Gap and finite-size exponent of the Lipkin-Meshkov-Glick model

1. Premises and conventions

I consider one spin of length S = N/2, where N is a positive integer. Its components are measured in units of ħ, so that [Sx, Sy] = iSz with cyclic permutations, and Sx² + Sy² + Sz² = S(S + 1). The same spin is the total spin of N spins 1/2 restricted to their totally symmetric states, and I use both descriptions. The Lipkin-Meshkov-Glick Hamiltonian, measured in a fixed energy unit ε, is

H = −(Sx² + γSy²)/N − hSz.   (1)

The anisotropy γ and the field h are real and dimensionless. I require γ < 1 and write κ = 1 − γ, which is then positive. A rotation by π about the x axis reverses Sz and leaves Sx² and Sy² unchanged, so the spectrum is even in h and I take h ≥ 0.

I order the N + 1 levels as E₀ ≤ E₁ ≤ E₂ ≤ … and define two gaps, Δ₁ = E₁ − E₀ and Δ₂ = E₂ − E₀. Angle brackets around an operator, without an index, denote its ground-state expectation value, and {A, B} = AB + BA.

My method is an expansion for N → ∞ at fixed γ and fixed level index. Its premises are that the low levels are those of the leading operator in an expansion about the minima of the classical energy, that the remaining terms can be treated by perturbation theory, and that the resulting series can be differentiated term by term with respect to the parameters. All order symbols refer to this expansion. In sections 5 and 6 I hold h fixed and different from 1; in section 7 I let h approach 1 as N grows.

I also use the Hellmann-Feynman theorem: for a level that is nondegenerate within its symmetry sector, the derivative of the energy with respect to a parameter equals the expectation value of the derivative of the Hamiltonian.

2. Matrix elements, parity and an identity

I label the eigenstates of Sz by the eigenvalues 0, 1, …, N of n = S − Sz. The ladder operators S± = Sx ± iSy have the elements

⟨n|S₊|n + 1⟩ = ⟨n + 1|S₋|n⟩ = √((n + 1)(N − n)).   (2)

The interaction splits as Sx² + γSy² = (1 + γ)(Sx² + Sy²)/2 + κ(S₊² + S₋²)/4. Its first part is diagonal, because Sx² + Sy² = S(S + 1) − (S − n)² = N/2 + n(N − n). Its second part follows from applying (2) twice. Hence H is a real symmetric matrix whose nonzero elements on and above the diagonal are

⟨n|H|n⟩ = −(1 + γ)[N/2 + n(N − n)]/(2N) − h(N/2 − n),
⟨n|H|n + 2⟩ = −κ√((n + 1)(n + 2)(N − n)(N − n − 1))/(4N).   (3)

Since H changes n by 0 or ±2, it commutes with the parity Π = (−1)ⁿ, and I choose its eigenstates to have definite parity. Up to a phase, Π is the rotation by π about the z axis, which reverses Sx and Sy.

To prepare the expansion I eliminate Sx² by means of the fixed spin length:

Sx² + γSy² = S(S + 1) − Sz² − κSy².

I insert this in (1) and put Sz = N/2 − n. The constant terms give −S(S + 1)/N + S²/N − hS = −(hN + 1)/2, and the terms linear in n give −n + hn. The result, an operator identity for every N, is

H = −(hN + 1)/2 + (h − 1)n + n²/N + κSy²/N.   (4)

3. The classical minima

Let u be a unit vector, and take the state in which all N spins 1/2 point along u. In this state the expectation value of Sz is Nu_z/2. That of Sx² is N/4 + N(N − 1)u_x²/4, where the first term comes from the N squares and the second from the N(N − 1) ordered pairs of different spins; Sy² is treated in the same way. The energy divided by N therefore tends to

f(u) = −(u_x² + γu_y²)/4 − hu_z/2.

With u_x² = 1 − u_y² − u_z² I complete the square:

f(u) = −(1 + h²)/4 + (u_z − h)²/4 + κu_y²/4.   (5)

Because κ > 0, both variable terms are non-negative. For h < 1 both can vanish, which gives two minima,

u = (±s, 0, h),   s = √(1 − h²),   f = −(1 + h²)/4.

The parity operation exchanges them. For h ≥ 1 the value of u_z closest to h is 1, and there is a single minimum, u = (0, 0, 1), with f = −h/2.

At h = 1 the two expressions for the minimum of f have the same value and the same slope, while the second derivative jumps from −1/2 to 0. The two minima thus merge continuously at the critical field h = 1, whatever the value of γ < 1.

4. Holstein-Primakoff bosons

I introduce a boson with [a, a†] = 1, identify n with a†a, and set

Sz = N/2 − n,   S₊ = Ga,   S₋ = a†G,   G = √(N − n).

On the states with n ≤ N these operators reproduce (2), so they represent the spin. I define x = (a + a†)/√2 and p = (a − a†)/(i√2), which satisfy [x, p] = i and

n = (x² + p² − 1)/2,   [n, x] = −ip,   [n, p] = ix.   (6)

In these variables Π is the reflection (x, p) → (−x, −p). Substituting a = (x + ip)/√2 in the ladder operators gives

Sx = ({G, x} + i[G, p])/(2√2),   Sy = ({G, p} − i[G, x])/(2√2).

I expand G = √N[1 − n/(2N) + …] and use the commutators (6):

Sx = √(N/2)[x − ({n, x} − x)/(4N) + …],
Sy = √(N/2)[p − ({n, p} − p)/(4N) + …].   (7)

Each further order brings another factor n/N. By (6), every term of Sx consists of powers of n and one factor x, and every term of Sy consists of powers of n and one factor p. The corrections in (7) are therefore of relative order n/N, even when x and p have very different sizes.

Away from the critical field I shall meet the operator (Ax² + Bp²)/2 with positive constants A and B. The substitution x = (B/A)^(1/4)ξ, p = (A/B)^(1/4)η preserves the commutator and turns it into √(AB)(ξ² + η²)/2, a harmonic oscillator. Its levels and its ground-state width are

√(AB)(k + 1/2) with k = 0, 1, 2, …,   ⟨x²⟩ = (1/2)√(B/A).   (8)

5. Above the critical field

For h > 1 the classical minimum is the state n = 0, so I expand (4) as it stands, with x and p of order one. The term n²/N is of order 1/N, and (7) gives κSy²/N = κp²/2 + O(1/N). With n from (6), the constant becomes −(hN + 1)/2 − (h − 1)/2 = −h(N + 1)/2, and the coefficient of p²/2 becomes h − 1 + κ = h − γ. Thus

H = −h(N + 1)/2 + [(h − 1)x² + (h − γ)p²]/2 + O(1/N).

Both coefficients are positive, so (8) applies. The low levels are equally spaced and alternate in parity, and

Δ₁ = Δ + O(1/N),   Δ = √((h − 1)(h − γ)),
E₀ = −h(N + 1)/2 + Δ/2 + O(1/N).   (9)

The Hellmann-Feynman theorem gives ⟨Sz⟩ = −∂E₀/∂h. Since ∂Δ/∂h = (2h − 1 − γ)/(2Δ), I find

2⟨Sz⟩/N = 1 − [(2h − 1 − γ)/(2Δ) − 1]/N + O(1/N²),

which tends to 1. From (7) and (8), the transverse fluctuation is

⟨Sx²⟩ = (N/2)⟨x²⟩ + O(1) = (N/4)√((h − γ)/(h − 1)) + O(1).   (10)

6. Below the critical field

For h < 1 I first expand about the minimum u = (s, 0, h). I rotate the axes about y so that the new z axis points along u:

Sx = hSx′ + sSz′,   Sz = −sSx′ + hSz′,   Sy′ = Sy.

Because h² + s² = 1, the primed components obey the spin commutation relations. The Hamiltonian (1) becomes

H = −[s²Sz′² + h²Sx′² + sh{Sx′, Sz′} + γSy²]/N − h²Sz′ + shSx′.

In this section the boson describes the primed spin, so that Sz′ = N/2 − n. The anticommutator then contributes −shSx′ + sh{Sx′, n}/N, and its first piece cancels the last term of H. The terms containing Sz′ alone give

−s²(N/2 − n)²/N − h²(N/2 − n) = −N(1 + h²)/4 + n − s²n²/N.

Collecting these, I have a second identity valid for every N:

H = −N(1 + h²)/4 + n − (h²Sx′² + γSy²)/N + sh{Sx′, n}/N − s²n²/N.   (11)

I now apply (7) to the primed spin. The last term of (11) is of order 1/N. The term before it is of order N^(−1/2), but it is odd under (x, p) → (−x, −p). Its diagonal elements in the oscillator states therefore vanish, and it first shifts the levels in second order, by an amount of order 1/N. The operator that determines the levels through order one is

−N(1 + h²)/4 − 1/2 + [(1 − h²)x² + (1 − γ)p²]/2.

Both coefficients are positive, and (8) gives

Δ = √((1 − h²)(1 − γ)),
E₀ = −N(1 + h²)/4 + (Δ − 1)/2 + O(1/N).   (12)

The second minimum is the parity image of the first and carries an identical ladder of levels. To identify the gaps I need the coupling between the two ladders. The two directions enclose an angle 2θ with cos θ = h, so the states of one spin 1/2 along them have an overlap of modulus h. The two states without bosons therefore have an overlap of modulus h^N.

A state with k bosons is a symmetric sum of product states with k spins reversed. Its overlap with a state of l bosons at the other minimum is a sum of terms whose number grows as a power of N, and each term contains at least N − k − l factors of modulus h. Since H is a sum of one-spin and two-spin operators, each term of its matrix element between these states retains at least N − k − l − 2 such factors. For fixed k, l and h < 1, overlap and matrix element both vanish faster than any power of 1/N.

The two ladders consequently do not mix at any order of the expansion. Each oscillator level appears twice, as an even and an odd combination of the states at the two minima, and

Δ₁ → 0,   Δ₂ = Δ + O(1/N)   for h < 1.   (13)

Below the critical field, Δ is thus the distance between neighbouring doublets, while the splitting within a doublet vanishes faster than any power of 1/N.

Differentiating E₀ in (12) with respect to h gives the magnetisation,

2⟨Sz⟩/N = h + (h/N)√((1 − γ)/(1 − h²)) + O(1/N²),   (14)

which tends to h. In Sx = hSx′ + sSz′ the leading part is sN/2, with the opposite sign at the other minimum. Both members of the lowest doublet therefore have

⟨Sx²⟩ = N²(1 − h²)/4 + O(N).   (15)

7. The critical region

Both expressions for Δ vanish at h = 1. To find the range of fields in which the harmonic expansion has to be replaced, I return to the unrotated boson and estimate the term n²/N of (4) as h approaches 1 from above. By (8), ⟨x²⟩ grows while ⟨p²⟩ shrinks, so the dominant part of n²/N is x⁴/(4N). The Gaussian ground state has ⟨x⁴⟩ = 3⟨x²⟩², and the ratio of this term to the level spacing is

⟨x⁴⟩/(4NΔ) = 3(h − γ)^(1/2)/[16N(h − 1)^(3/2)].

The ratio reaches order one when h − 1 is of order N^(−2/3). In that range I must keep the quartic term in the leading operator.

From (6),

4n² = x⁴ − 2x² + {x², p²} + 1 − 2p² + p⁴.

I insert this in the identity (4) and sort the terms without dropping any:

H = −h(N + 1)/2 + κp²/2 + (h − 1)x²/2 + x⁴/(4N) − x²/(2N) + W,
W = (h − 1)p²/2 + ({x², p²} + 1 − 2p² + p⁴)/(4N) + κ(Sy²/N − p²/2).   (16)

At h = 1 the term κp²/2 favours a wide wave function and x⁴/(4N) favours a narrow one. To balance them I set x = λy and p = q/λ, which preserves the commutator, [y, q] = i. The two terms become (κ/λ²)q²/2 and (λ⁴/N)y⁴/4. I require their prefactors to be equal and call the common value Ω. This fixes λ⁶ = κN, so that

λ = (κN)^(1/6),   Ω = κ/λ² = κ^(2/3)N^(−1/3).   (17)

The term (h − 1)x²/2 becomes Ωry²/2, with the scaled field

r = (h − 1)λ²/Ω = (h − 1)κ^(−1/3)N^(2/3).   (18)

I now let N → ∞ at fixed r, of either sign, with y and q of order one. Then x² and n are of order N^(1/3), p² is of order N^(−1/3), and h − 1 is of order N^(−2/3). The expansion parameter n/N of (7) is of order N^(−2/3) and tends to zero, so the scaling is consistent with the expansion of the square root.

With these orders I can assess the remaining terms of (16). The term −x²/(2N) equals −Ωy²/(2λ²), because λ⁴/N = Ω; it is of order N^(−2/3) and amounts to a shift of r by −1/λ². In W, the first term is of order N^(−2/3)N^(−1/3) = 1/N. The second is of order 1/N, because {x², p²} = {y², q²} is of order one. The third is, by (7), of order p²n/N, which is again 1/N. Hence

H = −h(N + 1)/2 + ΩK(r − 1/λ²) + O(1/N),
K(r) = q²/2 + ry²/2 + y⁴/4.   (19)

With q = −i d/dy, K(r) is a one-dimensional Schrödinger operator whose potential rises without bound on both sides. By the Sturm-Liouville theorem its eigenvalues e₀(r) < e₁(r) < e₂(r) < … are discrete and nondegenerate, and, the potential being even, its eigenfunctions alternate in parity. The operator K(r) contains N and γ through r alone. Since 1/λ² tends to zero, the gaps take the scaling form

Δₖ = κ^(2/3)N^(−1/3)[eₖ(r) − e₀(r)] + O(N^(−2/3)),   k = 1, 2.   (20)

8. Exponents and amplitudes at h = 1

At the critical field r = 0. I write eₖ for eₖ(0) and ⟨y²⟩ₖ for the expectation value of y² in the corresponding eigenstate of K(0). The Hellmann-Feynman theorem gives deₖ/dr = ⟨y²⟩ₖ/2 at r = 0, so the shift of r in (19) changes the level k of H by −Ω⟨y²⟩ₖ/(2λ²). The second order in this shift is of order Ω/λ⁴, which is of order 1/N like W. With Ω/λ² = κ^(1/3)N^(−2/3), I obtain

Δ₁ = c₁κ^(2/3)N^(−1/3) − c₂κ^(1/3)N^(−2/3) + O(1/N),
c₁ = e₁ − e₀,   c₂ = (⟨y²⟩₁ − ⟨y²⟩₀)/2.   (21)

The constant c₁ is positive because the levels of K(0) are nondegenerate. The critical gap therefore closes as N^(−1/3).

For the transverse fluctuation, (7) gives Sx² = (N/2)λ²y² up to relative order N^(−2/3). The shift of r changes the ground state at relative order N^(−1/3), so

⟨Sx²⟩ = c₃κ^(1/3)N^(4/3)[1 + O(N^(−1/3))],   c₃ = ⟨y²⟩₀/2.   (22)

The exponent 4/3 lies between the exponent 1 of (10) and the exponent 2 of (15). For the magnetisation I use 1 − 2⟨Sz⟩/N = 2⟨n⟩/N and the leading part λ²y²/2 of n, which give

1 − 2⟨Sz⟩/N = 2c₃κ^(1/3)N^(−2/3)[1 + O(N^(−1/3))].

To evaluate the constants I introduce a second boson b by y = (b + b†)/2 and q = i(b† − b), which satisfy [y, q] = i. In its number states |j⟩, with wⱼ = √((j + 1)(j + 2)), the operator y² has the diagonal elements (2j + 1)/4 and the elements wⱼ/4 between j and j + 2. The corresponding elements of q² are 2j + 1 and −wⱼ. Squaring the matrix of y² gives y⁴, and the nonzero elements of the symmetric matrix K(0) on and above the diagonal are

⟨j|K(0)|j⟩ = (2j + 1)/2 + 3(2j² + 2j + 1)/64,
⟨j|K(0)|j + 2⟩ = wⱼ[(2j + 3)/32 − 1/2],
⟨j|K(0)|j + 4⟩ = wⱼwⱼ₊₂/64.

Diagonalising in the first 40 states, I find

e₀ = 0.42080,   e₁ = 1.5079,   e₂ = 2.9588.

A basis of 30 states reproduces these values within one part in a million. The derivatives of the eigenvalues with respect to r give ⟨y²⟩₀ = 0.4561 and ⟨y²⟩₁ = 1.136. The amplitudes are then

c₁ = 1.087,   c₂ = 0.3399,   c₃ = 0.2281.

By (20), the ratio Δ₂/Δ₁ at h = 1 tends to (e₂ − e₀)/(e₁ − e₀) = 2.335 for every fixed γ < 1.

9. Matching the three regimes

For r → +∞ the ground state of K(r) has ⟨y²⟩ = 1/(2√r) by (8). The quartic term then contributes 3/(16r), which vanishes relative to the harmonic spacing √r. Equations (17) and (18) turn this spacing into

Ω√r = √(κ(h − 1)).

The number N has dropped out, and the result is the form that (9) takes as h approaches 1 from above.

For r → −∞ the potential in K(r) has two minima, at y = ±√|r|. With y = √|r| + z it reads

−r²/4 + |r|z² + √|r| z³ + z⁴/4.

The quadratic term gives the spacing √(2|r|) and confines z to order |r|^(−1/4). The cubic and quartic terms are then of order |r|^(−1/4) and 1/|r|, and both vanish relative to the spacing. The distance between doublets becomes

Ω√(2|r|) = √(2κ(1 − h)),

which is the form of (12) as h approaches 1 from below. In the same limit ⟨y²⟩ approaches |r|, so that ⟨Sx²⟩ approaches (N/2)λ²|r| = N²(1 − h)/2, in agreement with (15) near h = 1.

The scaling form (20) thus joins the two harmonic results. On either side Δ vanishes as |h − 1|^(1/2), and the quartic term takes over at |h − 1| of order N^(−2/3). The finite-size exponent of the gap is the product of these two exponents, (1/2)(2/3) = 1/3.

Under the premises of section 1, with S = N/2 and fixed γ < 1, my result for N → ∞ is the following. For fixed h > 1, the lowest gap tends to √((h − 1)(h − γ)) and 2⟨Sz⟩/N tends to 1. For fixed h with 0 ≤ h < 1, the low levels form doublets separated by √((1 − h²)(1 − γ)) and 2⟨Sz⟩/N tends to h. At h = 1, the lowest gap is proportional to N^(−1/3) and ⟨Sx²⟩ is proportional to N^(4/3).

10. Illustration: a spin J = 8

I take the single large spin J = 8 of a Dy atom as given and model it by (1) with S = J, so that N = 2J = 16. I use an assumed anisotropy γ = 0 and an assumed energy unit ε = 2πħ × 1 MHz. The numbers that follow belong to this model. I compare the large-N formulas with the diagonalisation of the matrix (3), which has 17 rows, and I obtain its expectation values as Hellmann-Feynman derivatives.

The scales (17) are λ² = 2.52 and Ω = 0.397. By (18), the critical region |r| ≤ 1 corresponds to |h − 1| ≤ 0.157. I choose the fields h = 2 and h = 0.5, which lie outside it at r = 6.35 and r = −3.17, and the critical field itself.

At h = 2, equation (9) gives Δ = 1.41, and the matrix gives Δ₁ = 1.47.

At h = 0.5, equation (12) gives Δ = 0.866. The matrix gives Δ₁ = 0.0017 and Δ₂ = 0.675. The splitting of the lowest doublet is thus less than a hundredth of the distance to the next level, and by (13) it is Δ₂ that is to be compared with Δ. The magnetisation 2⟨Sz⟩/N is 0.536 from the two terms of (14) and 0.544 from the matrix.

At h = 1, the leading term of (22) gives ⟨Sx²⟩ = 9.19, and the matrix gives 9.74. For the gap, the first term of (21) gives 0.431, the two terms together give 0.378, and the matrix gives Δ₁ = 0.395. The leading power law lies 9.1 percent above the matrix value, and the two-term formula lies closer, 4.4 percent below it. With the assumed energy unit, the critical gap of the model spin corresponds to a frequency εΔ₁/(2πħ) of 378 kHz from (21) and of 395 kHz from the matrix.

The plot below shows the gaps Δ₁ and Δ₂ of the matrix against the field for N = 16 and γ = 0, together with the large-N results (9) and (12), each drawn as zero outside its own range of h. At small fields the lowest two levels form a doublet and Δ₂ is the gap that lies near (12), while at large fields Δ₁ runs close to (9). In the critical region between the vertical lines, |h − 1| ≤ 0.157, both harmonic results fall to zero, whereas the gaps of the finite spin stay open and vary smoothly.

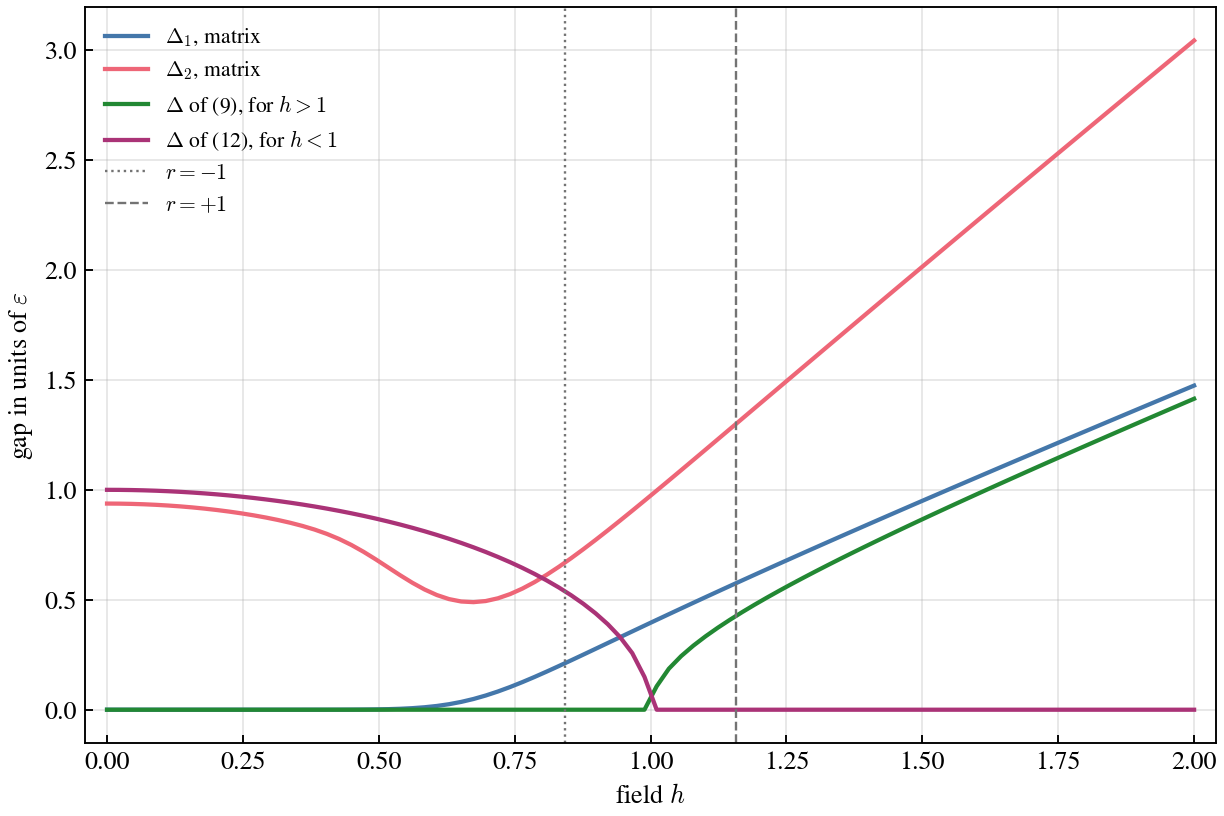

